When the calibration drifts: a temperature correction to the noise bound of a reconstructive spectrometer

A multimode spiral spectrometer turns a spectrum into a pattern of detector readings and recovers the spectrum by matrix inversion. The noise bound for this recovery assumes that the matrix stored at calibration is still the matrix of the chip during the measurement. This tutorial finds the step that uses the assumption, derives the error that appears when the chip temperature changes, and evaluates it for a model silicon spiral near 1550 nm.

1. The result and its premises

Let x be the column of powers in M spectral bins, and y the column of N ≥ M detector readings. The stored calibration matrix A has N rows, M columns and full column rank. The measurement obeys

y = A x + n,

where the noise n has zero mean, variance s² in each reading and no correlation between readings. Least squares gives the estimate

x̂ = A⁺ y, with A⁺ = (AᵀA)⁻¹Aᵀ.

Since A⁺A = I, the error is x̂ − x = A⁺n. Its expected squared length, summed over all bins, is

E_noise = s² tr[A⁺(A⁺)ᵀ] = s² tr[(AᵀA)⁻¹].

Write σ₁ … σ_M for the singular values of A. The trace is Σ 1/σᵢ², and the squared Frobenius norm is ‖A‖_F² = Σ σᵢ². The Cauchy–Schwarz inequality gives (Σ σᵢ²)(Σ 1/σᵢ²) ≥ M², hence

E_noise ≥ s² M² / ‖A‖_F²,

with equality exactly when all singular values are equal.

2. Where the assumption enters

The step from x̂ to A⁺n replaces A⁺A by the identity. The first factor comes from the stored matrix, the second from the chip during the measurement. Suppose that the chip now has the matrix Ã, while the software still uses A. Then

x̂ − x = A⁺(Ã − A)x + A⁺n.

The first term is a bias, fixed by the spectrum and the drift. The second is the noise error found before. Because n has zero mean, their cross term averages to zero, and

E_total = s² tr[(AᵀA)⁻¹] + ‖A⁺(Ã − A)x‖².

The added term cannot be negative. The old bound therefore still holds for the total error, but equality now requires two things: equal singular values and zero bias.

3. The first correction

Let the chip be ΔT warmer than at calibration, and let B = ∂A/∂T at the calibration temperature. Then Ã = A + ΔT B + terms of order ΔT², so

E_total = s² tr[(AᵀA)⁻¹] + ΔT² ‖A⁺B x‖² + terms of order ΔT³.

The first correction is quadratic in the temperature change, and its sign does not depend on whether the chip warms or cools. It contains no s. The two terms are equal, to this order, at

ΔT× = s √(tr[(AᵀA)⁻¹]) / ‖A⁺B x‖.

If x is multiplied by a factor at fixed s, ΔT× is divided by that factor. A brighter spectrum thus needs a steadier temperature before detector noise dominates its squared error.

4. A model spiral

To evaluate B, take a model with assumed parameters throughout. The spiral guides Q + 1 = 6 equally excited modes, numbered q = 0 … Q, with effective indices n₀ − qΔn. The output has M = 2Q + 1 = 11 taps, each with one detector. Tap j adds a phase qθⱼ to mode q and sums the modes with equal weights. The tap phases are spaced by 2π/M.

After a length L, neighbouring modes differ in phase by

φ = 2πΔn L/λ.

As a function of optical frequency ν, this phase has the slope 2πGL/c, where G = Δn − λ dΔn/dλ is the group-index difference. Take G as constant over the band. Place M narrow spectral lines, one per bin, at equal frequency steps such that φ advances by 2π/M from bin to bin. Number the bins in the order of rising φ. The wavelength step near λ is then λ²/(M|G|L). Different lines add in power at the detectors.

Let η be the fraction of input power that reaches the taps. Squaring the sum of mode fields gives

Aⱼₖ = (η/M) Σ_m w_m cos[m(φₖ − θⱼ)], w_m = 1 − |m|/(Q + 1),

where m runs from −Q to Q. The weight w_m counts the mode pairs whose numbers differ by m. With the common phase offset absorbed into θⱼ, both φₖ and θₖ equal 2πk/M. The discrete Fourier vectors then diagonalise AᵀA, and the singular values are ηw_m. Therefore

tr[(AᵀA)⁻¹] = (1/η²)[1 + 2(Q + 1)² Σ 1/r²], r = 1 … Q,

‖A‖_F² = η²[1 + Q(2Q + 1)/(3(Q + 1))].

The singular values are unequal, so this model lies above the bound even without drift.

5. What drift does to a single line

Let temperature change φ by the same amount τ in every bin, with η and the tap phases fixed. Each Fourier component of the readings acquires a factor exp(imτ). The inversion removes the weights ηw_m but leaves this factor, so the matrix that links the true spectrum to the mean estimate is

Sⱼₖ = (1/M) Σ_m cos[m(φₖ + τ − φⱼ)].

At τ = 0 this is the identity. For τ ≠ 0 the software returns a shifted spectrum. Consider one line of power P in a single bin. Its squared bias is

‖b‖² = (2P²/M) Σ_m (1 − cos mτ) = 2P²[1 − sin(Mτ/2)/(M sin(τ/2))].

For small τ, replace 1 − cos mτ by m²τ²/2 and use Σ_m m²/M = Q(Q + 1)/3 = (M² − 1)/12:

‖b‖² ≈ P²τ²(M² − 1)/12.

Neither η nor the singular values appear. In this model, higher transmission lowers the noise error and leaves the drift error unchanged.

The shift can also be counted in bins, ε = Mτ/(2π). Then ‖b‖² ≈ (π²/3)(1 − 1/M²)ε²P².

The quadratic form comes with a bound on its own error. Since y² − y⁴/12 ≤ 2(1 − cos y) ≤ y² for real y, it overestimates ‖b‖² by at most a fraction τ²(3Q² + 3Q − 1)/60 of the quadratic value.

6. From temperature to phase

Differentiating φ at fixed wavelength, with α the linear expansion coefficient of the path, gives

τ = κΔT, κ = (2πL/λ)(dΔn/dT + αΔn).

Calibrate the chip at 293 K. The model path is taken to lengthen like free silicon, for which the compiled value is α = 2.6 ppm/K (Kaye and Laby Online, NPL, 293 K). The other inputs are assumed:

• spiral length L = 10 mm
• neighbouring-mode index difference Δn = 0.02
• group-index difference G = −0.02
• temperature slope dΔn/dT = -1 × 10⁻⁶ per K
• transmission η = 0.5
• detector noise s = 0.001 P

The bins are 1.09 nm apart. The phase slope is κ = −0.0384 rad/K, which moves the recovered line by 0.0673 bin per kelvin, or 0.0735 nm per kelvin in magnitude. The expansion term offsets 5.2 % of the index term, because the two have opposite signs here.

7. How large the correction is

All squared errors below are in units of P², for one line in one bin.

Noise error, s² tr[(AᵀA)⁻¹]: 4.26 × 10⁻⁴
Lower bound, s²M²/‖A‖_F²: 1.19 × 10⁻⁴

Drift error:

ΔT = 0.1 K: quadratic form 1.48 × 10⁻⁴, full expression 1.48 × 10⁻⁴, ratio of quadratic form to noise error 0.347
ΔT = 0.3 K: quadratic form 0.00133, full expression 0.00133, ratio 3.12
ΔT = 1 K: quadratic form 0.0148, full expression 0.0147, ratio 34.7

At 0.1 K the drift error is below the noise error, yet it already exceeds the lower bound that the noise formula sets. At 0.3 K it is larger than the noise error. The two are equal at

ΔT× = 0.170 K.

At 1 K the quadratic form overestimates the drift error by at most 0.22 % of its own value, so the first correction suffices for this comparison.

At what temperature change does drift overtake detector noise? The plot shows the full drift error and the total error against ΔT for one line in one bin of the model spiral, with s = 0.001 P and η = 0.5 held fixed; horizontal lines mark the noise error and its lower bound. The drift error first passes the lower bound, then meets the noise error at ΔT× = 0.170 K, and at larger ΔT the total error approaches the drift curve.

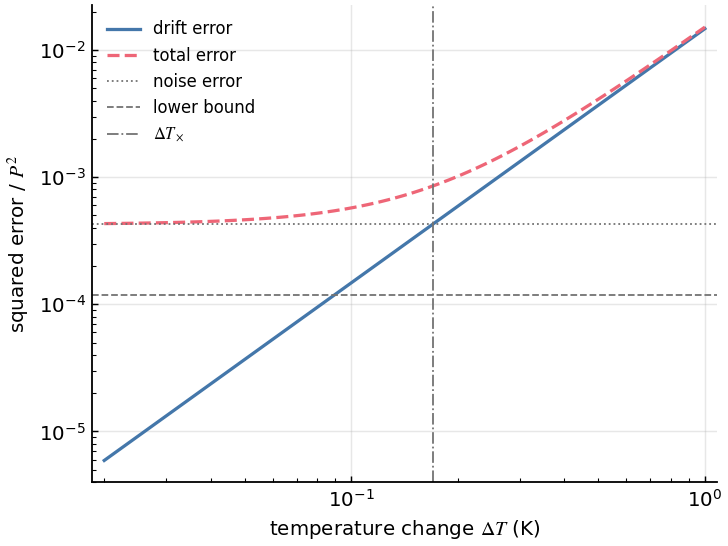

8. The total hides a local error

The noise error is spread evenly over the bins, since (AᵀA)⁻¹ has equal diagonal entries in this model. The standard deviation in each bin is therefore √(E_noise/M), here 0.00622 P.

The drift error has a different shape. Expanding Sⱼₖ to first order in τ gives the two neighbours of the line the errors

+Pτ/(2 sin(π/M)) in bin k + 1 and −Pτ/(2 sin(π/M)) in bin k − 1.

One neighbour gains false power and the other goes negative by the same amount. At 0.1 K the magnitude is 0.00682 P. This exceeds the noise standard deviation of one bin, although the total drift error is still below the total noise error. A search for a weak line beside a strong one thus meets the drift limit sooner than the total squared error suggests.

9. Turning the result into a temperature tolerance

Suppose that drift may add at most 1/10 of the noise error. The correction grows as ΔT², so the permitted change is ΔT×/√10, which is 0.0537 K for the model spiral and the line considered here.

For a measured calibration, the same calculation needs no mode model:

1. Record A at the calibration temperature and again at a slightly different temperature.
2. Divide the difference of the matrices by the temperature step to estimate B.
3. For the expected spectrum x, compute ‖A⁺Bx‖ and s √(tr[(AᵀA)⁻¹]).
4. Their quotient, noise over drift, is ΔT×. Multiply it by the square root of the permitted error ratio.

The spectrum must be part of this calculation. In the model, a spectrum with equal power in all bins has only the m = 0 Fourier component, which τ leaves unchanged. Its drift error is zero, whereas a single line of power P has the error derived above.